# Curvature of a relaxing epitaxial film: limits and scaling

## Premises

I take a film of thickness $h$ on a free substrate of thickness $H$. Both are isotropic and linearly elastic, with biaxial moduli $M_f$ and $M_s$. Deflections are small, edge effects are left out and the temperature is constant. The misfit $f>0$ compresses the film, and the curvature $\kappa$ is positive when the film side is convex.

Two perpendicular arrays of interface dislocations, each with $\rho$ lines per unit length, reduce the misfit to $m=f-\rho b_e$. The Burgers vector has length $b$, makes an angle $\theta$ with the line, and has an in-plane edge component $b_e$. I take the energy per unit length of line to be $KL$, with

$$K=\frac{Gb^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)},\qquad L(h)=\ln\frac hb+1 .$$

Here $\nu$ is the film's Poisson ratio and $G=M_f(1-\nu)/[2(1+\nu)]$ its shear modulus. The length $b$ also serves as the core length, the added 1 represents the core energy, and the outer cutoff is $h$ whatever the line spacing. I consider $h\ge b$ and let $\rho\ge0$ minimise the energy at each thickness, without kinetic barriers.

For InGaAs on InP with a misfit of 1 percent I use a model system with assumed parameters: $b$ = 0.4 nm, $\nu$ = 0.3, $\cos\theta$ = 0.5, $b_e/b$ = 0.5, $M_f$ = 90 GPa, $M_s$ = 100 GPa and $H$ = 350 µm. All numbers below belong to this model.

## Bending and relaxation

With $z$ measured from the interface towards the film surface, the in-plane strain relative to the substrate lattice is $e_0+\kappa z$. The elastic energy per unit area is

$$U=M_s\int_{-H}^{0}(e_0+\kappa z)^2\,dz+M_f\int_0^h(e_0+\kappa z-m)^2\,dz .$$

I define $\eta=h/H$ and $\mu=M_f/M_s$. Minimising over $e_0$ and $\kappa$ gives $e_0=m\mu\eta(4+3\eta+\mu\eta^3)/D$ and

$$\kappa=\frac{6\mu\eta(1+\eta)\,m}{HD},\qquad U=M_fhQm^2,\qquad Q=\frac{1+\mu\eta^3}{D},\tag{1}$$

where $D=1+4\mu\eta+6\mu\eta^2+4\mu\eta^3+\mu^2\eta^4$.

The total energy $U+2\rho KL$ is a convex quadratic in $\rho$. Its derivative vanishes when

$$Qm=A\,\frac bh\,L(h),\qquad A=\frac{K}{M_fbb_e}=\frac{b\,(1-\nu\cos^2\theta)}{8\pi(1+\nu)\,b_e}.\tag{2}$$

If this would require $m>f$, the minimum lies at $\rho=0$ and the film stays coherent.

## Dimensional analysis

Dimensions alone leave $\kappa H$ a function of $h/b$, $\eta$, $\mu$, $f$, $\nu$, $\theta$ and $b_e/b$. I first take the thin-film limit, $\eta\ll1$ and $\mu\eta\ll1$. Then $D\to1$, $Q\to1$, and $m$ becomes the residual compressive strain $\varepsilon$ of the film. Equation (1) reduces to Stoney's formula, $\kappa=6\mu h\varepsilon/H^2$.

Inserting the smaller of $f$ and the strain (2) leaves one curvature scale and two variables:

$$\frac{\kappa}{\kappa_*}=\min(\phi x,\ \ln x+1),\qquad \kappa_*=\frac{6\mu Ab}{H^2},\qquad x=\frac hb,\qquad \phi=\frac fA .$$

The model has $A$ = 0.0566, $\phi$ = 0.177 and $\kappa_*$ = 9.98 × 10⁻⁴ m⁻¹.

For $x\ge1$ the function $(\ln x+1)/x$ falls monotonically from 1 to 0. For $\phi<1$ the two branches therefore cross once, at the critical thickness $h_c$. With $L_c=L(h_c)>1$ the crossing satisfies

$$L_c-\ln L_c=\Lambda,\qquad \Lambda=1-\ln\phi,\qquad h_c=\frac{bL_c}{\phi}.\tag{3}$$

The curvature there is $\kappa_c=\kappa_*L_c$. Below $h_c$ it grows linearly, $\kappa/\kappa_c=h/h_c$, and above $h_c$ it grows logarithmically:

$$\boxed{\frac{\kappa(h)}{\kappa(h_c)}=\frac{\ln(h/b)+1}{\ln(h_c/b)+1}=1+\frac{\ln(h/h_c)}{L_c}}\tag{4}$$

The relaxed curvature $\kappa_*L(h)$ does not contain $f$. Films that differ in misfit and in nothing else thus join one common curve, each at its own $h_c$.

The thickness $h$ runs along a logarithmic axis in the plot of the equilibrium curvature for misfits of 0.5, 1 and 2 percent, with the other parameters of the model held fixed. Each film follows its coherent branch, $\kappa\propto h$, up to a kink and then the relaxed branch $\kappa_*L(h)$, a straight line on this axis. The smaller the misfit, the greater the thickness and the curvature at the kink.

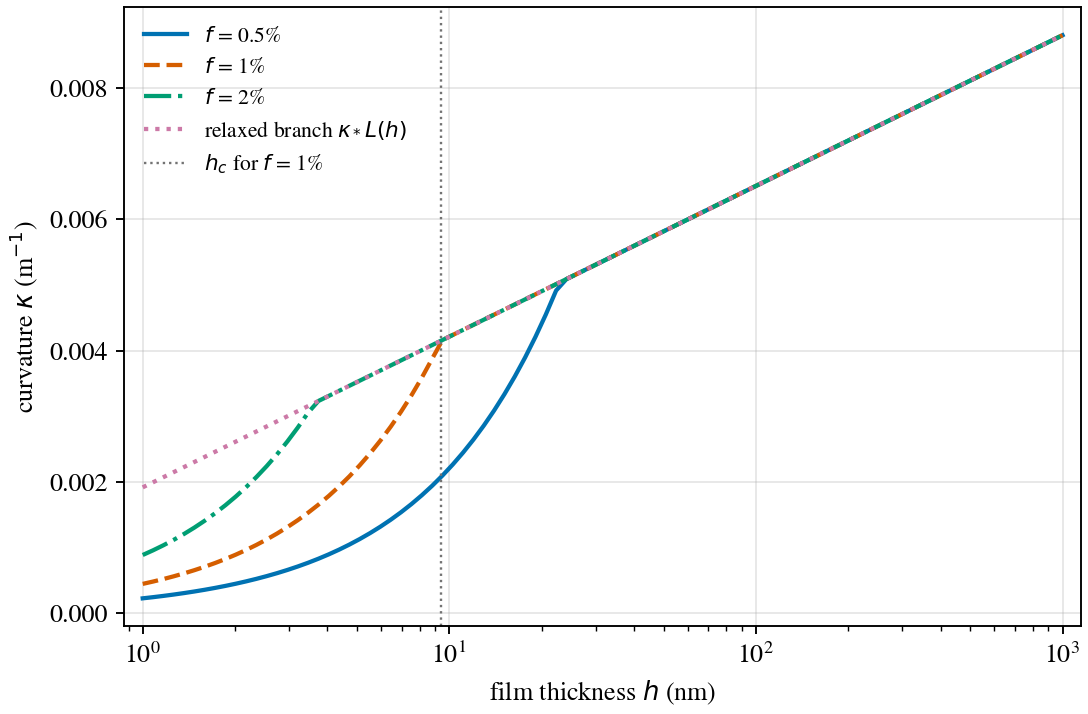

For the model, $L_c$ = 4.16, $h_c$ = 9.42 nm and $\kappa_c$ = 0.00415 m⁻¹, a radius of 241 m. The table compares the equilibrium curvature with the coherent line $h/h_c$.

| $h$ (nm) | $\kappa$ (m⁻¹) | $\kappa/\kappa_c$ | $h/h_c$ | $\varepsilon/f$ |
|---|---|---|---|---|
| 5 | 0.00220 | 0.531 | 0.531 | 1 |
| 20 | 0.00490 | 1.18 | 2.12 | 0.556 |
| 100 | 0.00651 | 1.57 | 10.6 | 0.148 |
| 1000 | 0.00881 | 2.12 | 106 | 0.0200 |

## Limits in thickness

**Just above $h_c$.** I put $t=h/h_c-1\ll1$ and expand (4). Since $\varepsilon/f=(\kappa/\kappa_c)/(1+t)$, the relaxed fraction $R=1-\varepsilon/f$ follows as well:

$$\frac{\kappa}{\kappa_c}=1+\frac{t}{L_c}-\frac{t^2}{2L_c}+O(t^3),$$

$$R=\Big(1-\frac1{L_c}\Big)t-\Big(1-\frac{3}{2L_c}\Big)t^2+O(t^3).$$

The curvature is continuous, while its slope drops to the fraction $1/L_c$ = 0.240 of the coherent slope. The position of this kink and the slope ratio together determine the core length, $b=h_c\,e^{1-L_c}$.

**Half relaxation.** The condition $\varepsilon=f/2$ is the critical-thickness condition for half the misfit. Solving (3) with $\phi/2$ gives $h_{1/2}$ = 22.9 nm.

**Far above $h_c$.** The strain tends to zero as $L/h$ and the slope $d\kappa/dh=\kappa_*/h$ decays, so each decade of thickness adds the same curvature, $\kappa_*\ln10$ = 0.00230 m⁻¹. The logarithmic term in (4) overtakes the constant when $\ln(h/h_c)=L_c$. At that point the curvature has doubled, and the thickness is

$$h_2=h_c\,e^{L_c}=\frac{e\,h_c^2}{b},$$

or 603 nm in the model. A coherent film would double its curvature at $2h_c$ = 18.8 nm.

## Limits in misfit

Differentiating (3), with $\ln(h_c/b)=L_c-1$, gives the local scaling exponent

$$\frac{d\ln h_c}{d\ln f}=-\frac{L_c}{L_c-1},$$

which is −1.32 at the given misfit. It tends to $-1$ as $\phi\to0$ and diverges as $\phi\to1$.

**Small misfit.** For $\Lambda\gg1$ I iterate $L_c=\Lambda+\ln L_c$:

$$L_c=\Lambda+\ln\Lambda+\frac{\ln\Lambda}{\Lambda}+O\!\left(\frac{\ln^2\Lambda}{\Lambda^2}\right).$$

To leading order $h_c$ grows as $f^{-1}\ln(1/f)$ and $\kappa_c$ as $\ln(1/f)$, so a smaller misfit gives a larger curvature at the kink. In the model the first one, two and three terms give 2.73, 3.74 and 4.11, against the root 4.16.

**Large misfit.** Near $\phi=1$ I write $\delta=-\ln\phi$ and $L_c=1+u$. Equation (3) becomes $u^2/2-u^3/3+\dots=\delta$, whose inversion is

$$L_c=1+\sqrt{2\delta}+\tfrac23\,\delta+O(\delta^{3/2}).$$

Hence $h_c\to b$, and the kink disappears because the slope ratio tends to 1. This happens at $f=A$, which is 5.66 percent in the model. For $\phi>1$ the film is on the logarithmic branch throughout $h\ge b$.

## Finite substrate thickness

I now keep $\eta$ finite, with the line energy unchanged. On the coherent branch $m=f$, and (1) multiplies Stoney's result by

$$\frac{1+\eta}{D}=1+(1-4\mu)\eta+O(\eta^2).$$

On the relaxed branch I insert (2) into (1), and $D$ cancels:

$$\kappa=\kappa_*L(h)\,\frac{1+\eta}{1+\mu\eta^3}.$$

The leading relative correction to the logarithmic branch is thus $+h/H$, independent of the modulus ratio. It amounts to 0.286 percent at 1000 nm.

For $\mu\eta^3\ll1$ the growth rate is $d(\kappa/\kappa_*)/d\ln h=(1+\eta)+\eta L$. The first term comes from differentiating the logarithm and the second from the factor $1+\eta$. They are equal at the thickness $h_\times$ that solves

$$h_\times\ln(h_\times/b)=H .$$

The model gives $h_\times$ = 31.1 µm, where $\mu\eta^3$ = 6.3 × 10⁻⁴.

## Dependence on the outer cutoff

Back in the thin-film limit, the line spacing $p=1/\rho=b_e/(f-\varepsilon)$ supplies another length. It falls from infinity at $h_c$ towards $b_e/f$ = 20 nm. It equals the thickness when

$$\phi x-\ln x-1=\frac{b_e}{Ab},$$

which gives $h_p$ = 32.2 nm.

To find what the choice of cutoff decides for $h\gg h_p$, I replace $h$ by $p$ in the line energy. The energy per unit area becomes $M_fh\varepsilon^2+2\rho K[1-\ln(\rho b)]$, and it is stationary when $\varepsilon h=Ab\ln(p/b)$. With $L_p=\ln[b_e/(fb)]$ this reads $\kappa/\kappa_*=L_p-\ln(1-\varepsilon/f)$. On the branch where $\varepsilon\to0$ at large thickness, one iteration gives

$$\frac{\kappa}{\kappa_*}=L_p\left[1+\frac{1}{\phi x}+O(x^{-2})\right].$$

With this cutoff the curvature tends to a constant, $\kappa_*L_p$ = 0.00391 m⁻¹.

The model's crossovers lie in the order $h_c<h_{1/2}<h_p<h_2<h_\times$. The kink and the first half of the relaxation therefore occur while the lines are farther apart than the film is thick. The continued logarithmic growth beyond $h_p$, and with it the values of $h_2$ and $h_\times$, follows from the premise that the outer cutoff remains $h$.